# Tilted graphite pad: two limits of through-plane conduction

**Claim.** A pad of vertically aligned graphite conducts well along its layers (conductivity $k_a$) and poorly across them ($k_c<k_a$). Let the layers be tilted by $\theta$ from the pad normal. With isothermal faces and insulated sides, the effective through-plane conductivity has the limits

$$k_{\rm w}=k_a\cos^2\theta+k_c\sin^2\theta\qquad\text{(pad wide compared with its thickness)},$$

$$k_{\rm n}=\frac{k_ak_c}{k_a\sin^2\theta+k_c\cos^2\theta}\qquad\text{(pad narrow compared with its thickness)}.$$

The derivation also gives upper and lower bounds at every width.

## 1. Premises and conventions

- The pad is homogeneous, with constant $k_a>k_c>0$. Conduction is steady, follows Fourier's law and has no internal source.
- $z$ is the pad normal. The faces $z=0$ and $z=H$ are isothermal, at $T_0$ and $T_0+\Delta T$, with $\Delta T>0$.
- $x$ is the in-plane direction towards which the layers lean. The sides $x=0$ and $x=w$ are insulated, so "width" means the extent $w$ along $x$.
- $y$ is perpendicular to both and lies in the layers. The end faces in $y$ are insulated.
- $0\le\theta\le 90^\circ$.

Let $\Phi$ be the heat flow from the hot to the cold face, per length in $y$. The effective conductivity is defined by

$$\Phi=k_{\rm eff}\,\frac{w\,\Delta T}{H}.$$

## 2. The conductivity tensor

In the $x$–$z$ plane, the unit vectors along and across the layers are

$$\mathbf e=(\sin\theta,\cos\theta),\qquad \mathbf c=(\cos\theta,-\sin\theta).$$

They are principal axes, so $K=k_a\,\mathbf e\mathbf e^{T}+k_c\,\mathbf c\mathbf c^{T}$. By components:

$$K_{xx}=k_a\sin^2\theta+k_c\cos^2\theta,$$
$$K_{zz}=k_a\cos^2\theta+k_c\sin^2\theta,$$
$$K_{xz}=(k_a-k_c)\sin\theta\cos\theta.$$

The determinant is the product of the principal values:

$$K_{xx}K_{zz}-K_{xz}^2=k_ak_c.$$

The $y$ axis is itself a principal axis, so $K_{xy}=K_{yz}=0$. A temperature that depends on $x$ and $z$ alone then sends no heat along $y$ and meets the insulated end condition. The problem is two-dimensional for any extent in $y$.

## 3. Two uniform states

Write $T=T_0+\Delta T\,u$, with $u=0$ at $z=0$ and $u=1$ at $z=H$. The heat flux is $-\Delta T\,K\nabla u$.

**Gradient along $z$.** Take $u=z/H$. Then

$$K\nabla u=\frac1H\,(K_{xz},\,K_{zz}).$$

The ratio of normal flux to normal gradient is $K_{zz}=k_{\rm w}$. This state satisfies both face conditions. For $K_{xz}\neq0$ it drives heat through the sides, so it violates the insulation there.

**Flux along $z$.** Demand zero lateral flux:

$$K_{xx}\,\partial_xu+K_{xz}\,\partial_zu=0\quad\Rightarrow\quad \partial_xu=-\frac{K_{xz}}{K_{xx}}\,\partial_zu.$$

Insert this in the normal component:

$$K_{xz}\,\partial_xu+K_{zz}\,\partial_zu=\left(K_{zz}-\frac{K_{xz}^2}{K_{xx}}\right)\partial_zu=\frac{k_ak_c}{K_{xx}}\,\partial_zu=k_{\rm n}\,\partial_zu.$$

This state satisfies the side conditions. For $K_{xz}\ne0$ it has a lateral temperature gradient, so it violates the isothermal faces.

The two values differ by

$$k_{\rm w}-k_{\rm n}=\frac{K_{xz}^2}{K_{xx}}\equiv D\ge0.$$

It remains to prove that the true solution approaches the first value for $w/H\to\infty$ and the second for $w/H\to0$.

## 4. Two inequalities for the heat flow

Let $A$ be the rectangle $0<x<w$, $0<z<H$. Heat balance and insulated sides together read

$$\int_A\nabla v\cdot K\nabla u\,dA=0\quad\text{for every } v \text{ that vanishes on both faces.}\tag{1}$$

Functions have square-integrable gradients throughout. Since $K$ is positive definite, the Lax–Milgram theorem gives one solution $u$.

**Flow equals energy.** Let $G(z)=\int_0^w(K\nabla u)_z\,dx$. Choosing $v=v(z)$ in (1) gives $\int_0^Hv'(z)\,G(z)\,dz=0$ for all such $v$, so $G$ is constant. Hence $\Phi=G\,\Delta T$ and

$$k_{\rm eff}=\frac{H}{w}\,G.$$

The function $u-z/H$ vanishes on both faces. By (1) it may be dropped from one factor of the energy:

$$\int_A\nabla u\cdot K\nabla u\,dA=\frac1H\int_A(K\nabla u)_z\,dA=G.\tag{2}$$

**Upper bound.** Let $\varphi$ have the face values of $u$, and set $v=\varphi-u$. The cross term vanishes by (1), so

$$\int_A\nabla\varphi\cdot K\nabla\varphi\,dA=G+\int_A\nabla v\cdot K\nabla v\,dA\ \ge\ G.\tag{3}$$

**Lower bound.** Let $\mathbf p$ be a smooth field with $\nabla\cdot\mathbf p=0$, with $p_x=0$ on the sides, and with $\int_0^wp_z\,dx=1$. Integration by parts gives $\int_A\nabla v\cdot\mathbf p\,dA=0$ for every $v$ that vanishes on the faces. Therefore

$$\int_A\nabla u\cdot\mathbf p\,dA=\frac1H\int_Ap_z\,dA=1.$$

The Cauchy–Schwarz inequality, with $K^{1/2}\nabla u$ and $K^{-1/2}\mathbf p$ as the two factors, and (2) give

$$1\le G\int_A\mathbf p\cdot K^{-1}\mathbf p\,dA.\tag{4}$$

## 5. Upper bound at every width

With $\xi=x-w/2$ and $r=K_{xz}/K_{xx}$, take the trial function

$$\varphi=\frac1H\left[z-r\,f(z)\,\xi\right],\qquad f(0)=f(H)=0.$$

Its derivatives are $\partial_x\varphi=-rf/H$ and $\partial_z\varphi=(1-rf'\xi)/H$. Thus

$$H^2\,\nabla\varphi\cdot K\nabla\varphi=K_{xx}r^2f^2-2K_{xz}rf(1-rf'\xi)+K_{zz}(1-rf'\xi)^2.$$

Integrate over $-w/2<\xi<w/2$. Terms linear in $\xi$ vanish, and $\int\xi^2d\xi=w^3/12$. With $K_{xx}r^2=K_{xz}r=D$, the result is

$$w\left[K_{zz}+D(f^2-2f)+\frac{K_{zz}r^2w^2}{12}f'^2\right].$$

Use $K_{zz}=k_{\rm n}+D$ and $r^2=D/K_{xx}$, and define

$$\lambda=w\sqrt{\frac{K_{zz}}{12K_{xx}}},\qquad h=1-f.$$

Inequality (3), multiplied by $H/w$, becomes

$$k_{\rm eff}\le k_{\rm n}+\frac DH\int_0^H\left(h^2+\lambda^2h'^2\right)dz,\qquad h(0)=h(H)=1.$$

The Euler equation of this integral is $\lambda^2h''=h$. Its solution with the required end values is

$$h=\frac{\cosh[(z-H/2)/\lambda]}{\cosh[H/(2\lambda)]}.$$

Since $h^2=\lambda^2hh''$, the integrand is $\lambda^2(hh')'$. The integral is

$$\lambda^2\,[hh']_0^H=2\lambda\tanh\frac{H}{2\lambda}.$$

Define

$$\tau(X)=\frac{\tanh X}{X},\qquad X=\frac{H}{2\lambda}=\sqrt3\,\frac Hw\sqrt{\frac{K_{xx}}{K_{zz}}}.$$

Then

$$\boxed{k_{\rm eff}\le k_{\rm n}+(k_{\rm w}-k_{\rm n})\,\tau(X)}\tag{5}$$

## 6. Lower bound at every width

Build $\mathbf p$ from a stream function:

$$p_x=-\partial_z\psi,\quad p_z=\partial_x\psi,\qquad \psi=0\text{ at }x=0,\quad\psi=1\text{ at }x=w.$$

This field has no divergence. Constant $\psi$ on each side gives $p_x=0$ there, and $\int_0^wp_z\,dx=1$. The inverse tensor is

$$K^{-1}=\frac{1}{k_ak_c}\begin{pmatrix}K_{zz}&-K_{xz}\\-K_{xz}&K_{xx}\end{pmatrix}.$$

Inserting the components of $\mathbf p$ gives

$$\mathbf p\cdot K^{-1}\mathbf p=\frac{K_{zz}(\partial_z\psi)^2+2K_{xz}\,\partial_x\psi\,\partial_z\psi+K_{xx}(\partial_x\psi)^2}{k_ak_c}=\frac{\nabla\psi\cdot K\nabla\psi}{k_ak_c}.$$

This is the energy of Section 5 with the roles of $x$ and $z$ exchanged. The matching trial function is

$$\psi=\frac1w\left[x-\frac{K_{xz}}{K_{zz}}\,\tilde f(x)\left(z-\frac H2\right)\right],\qquad\tilde f(0)=\tilde f(w)=0,$$

where $1-\tilde f$ is the hyperbolic cosine profile in $x$ with length $H\sqrt{K_{xx}/(12K_{zz})}$. Exchange $x\leftrightarrow z$ and $w\leftrightarrow H$ in the earlier result:

$$\frac wH\int_A\nabla\psi\cdot K\nabla\psi\,dA=\frac{k_ak_c}{K_{zz}}+\frac{K_{xz}^2}{K_{zz}}\,\tau(Y),\qquad Y=\sqrt3\,\frac wH\sqrt{\frac{K_{zz}}{K_{xx}}}=\frac3X.$$

By (4), $1/k_{\rm eff}=w/(HG)$ is at most this expression divided by $k_ak_c$. Moreover

$$\frac{1}{k_{\rm n}}-\frac1{k_{\rm w}}=\frac{K_{xx}}{k_ak_c}-\frac1{K_{zz}}=\frac{K_{xz}^2}{k_ak_cK_{zz}}.$$

Hence

$$\boxed{\frac1{k_{\rm eff}}\le\frac1{k_{\rm w}}+\left(\frac1{k_{\rm n}}-\frac1{k_{\rm w}}\right)\tau(3/X)}\tag{6}$$

## 7. The two limits

For $X>0$, $0<\tanh X<X$ and $\tanh X<1$. Thus $0<\tau(X)<1$ and $\tau(X)<1/X$. Bounds (5) and (6) then give, at every width,

$$k_{\rm n}\le k_{\rm eff}\le k_{\rm w}.$$

**Narrow pad.** Combine this lower bound with (5):

$$0\le\frac{k_{\rm eff}}{k_{\rm n}}-1\le\left(\frac{k_{\rm w}}{k_{\rm n}}-1\right)\frac1X.$$

For $w/H\to0$, $X\to\infty$ and $k_{\rm eff}\to k_{\rm n}$.

**Wide pad.** Combine the upper bound with (6):

$$0\le\frac{k_{\rm w}}{k_{\rm eff}}-1\le\left(\frac{k_{\rm w}}{k_{\rm n}}-1\right)\frac X3.$$

For $w/H\to\infty$, $X\to0$ and $k_{\rm eff}\to k_{\rm w}$. Both claims are proved.

## 8. What the tilt does

The ratio of the limits follows from $k_{\rm w}/k_{\rm n}=K_{xx}K_{zz}/(k_ak_c)$ and the determinant:

$$\frac{k_{\rm w}}{k_{\rm n}}=1+\frac{(k_a-k_c)^2}{4k_ak_c}\sin^22\theta.$$

The limits coincide at $\theta=0$ (both $k_a$) and at $\theta=90^\circ$ (both $k_c$). Their ratio is largest at $45^\circ$.

The narrow limit can be written

$$k_{\rm n}=\frac{k_a}{1+(k_a/k_c-1)\sin^2\theta}.$$

For $k_a\ge2k_c$ it falls to $k_a/2$ at the angle

$$\sin^2\theta_{1/2}=\frac{k_c}{k_a-k_c}.$$

At this same angle, $k_{\rm w}=k_a-(k_a-k_c)\sin^2\theta_{1/2}=k_a-k_c$. The wide pad has lost $k_c$, while the narrow one has lost half of $k_a$.

## 9. Numerical illustration: a pad with 10° tilt

Take a model graphite pad of thickness $H=$ 1 mm. Its conductivities are assumed: $k_a=$ 500 W/(m K) along the layers and $k_c=$ 5 W/(m K) across them. All results below belong to this model.

The tensor components, in W/(m K), are

- $K_{xx}=$ 19.93
- $K_{zz}=$ 485.1
- $K_{xz}=$ 84.65

The two limits are

- wide: $k_{\rm w}=$ 485.1 W/(m K)
- narrow: $k_{\rm n}=$ 125.5 W/(m K)

Their ratio is 3.87. The half-value angle of the narrow limit is 5.77°, smaller than the tilt.

Bounds (5) and (6) enclose the conductivity of a pad of given width. Three widths, all with insulated sides, give:

| $w$ (mm) | $X$ | lower bound on $k_{\rm eff}$, W/(m K) | upper bound on $k_{\rm eff}$, W/(m K) |
|---|---|---|---|
| 0.005 | 70.2 | 125.5 | 130.6 |
| 0.2 | 1.76 | 188.7 | 318.5 |
| 40 | 0.00878 | 481.0 | 485.1 |

The first row lies within 4.1 % of the narrow limit, and the last within 0.83 % of the wide limit. In the middle row, both bounds lie strictly between the limits, so neither limiting formula gives its conductivity.

The plot below shows both bounds against the width $w$, with the thickness fixed at 1 mm, the tilt at 10° and the conductivities at $k_a=$ 500 W/(m K) and $k_c=$ 5 W/(m K). The true $k_{\rm eff}$ lies between the two curves, which close on the narrow limit at the left and on the wide limit at the right. In between they separate, and there the bounds leave a range of possible conductivities.

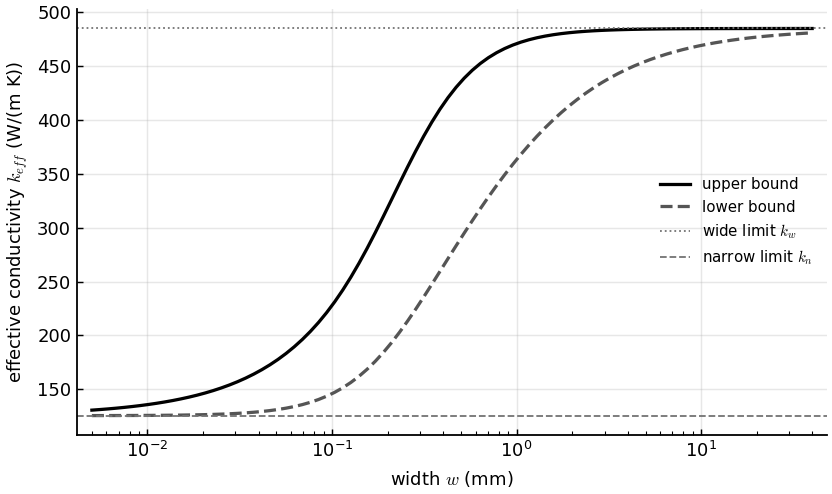

At a mean heat flux of 50 W/cm², the temperature drop $\Delta T=(\Phi/w)H/k_{\rm eff}$ is 1.03 K in the wide limit and 3.99 K in the narrow limit.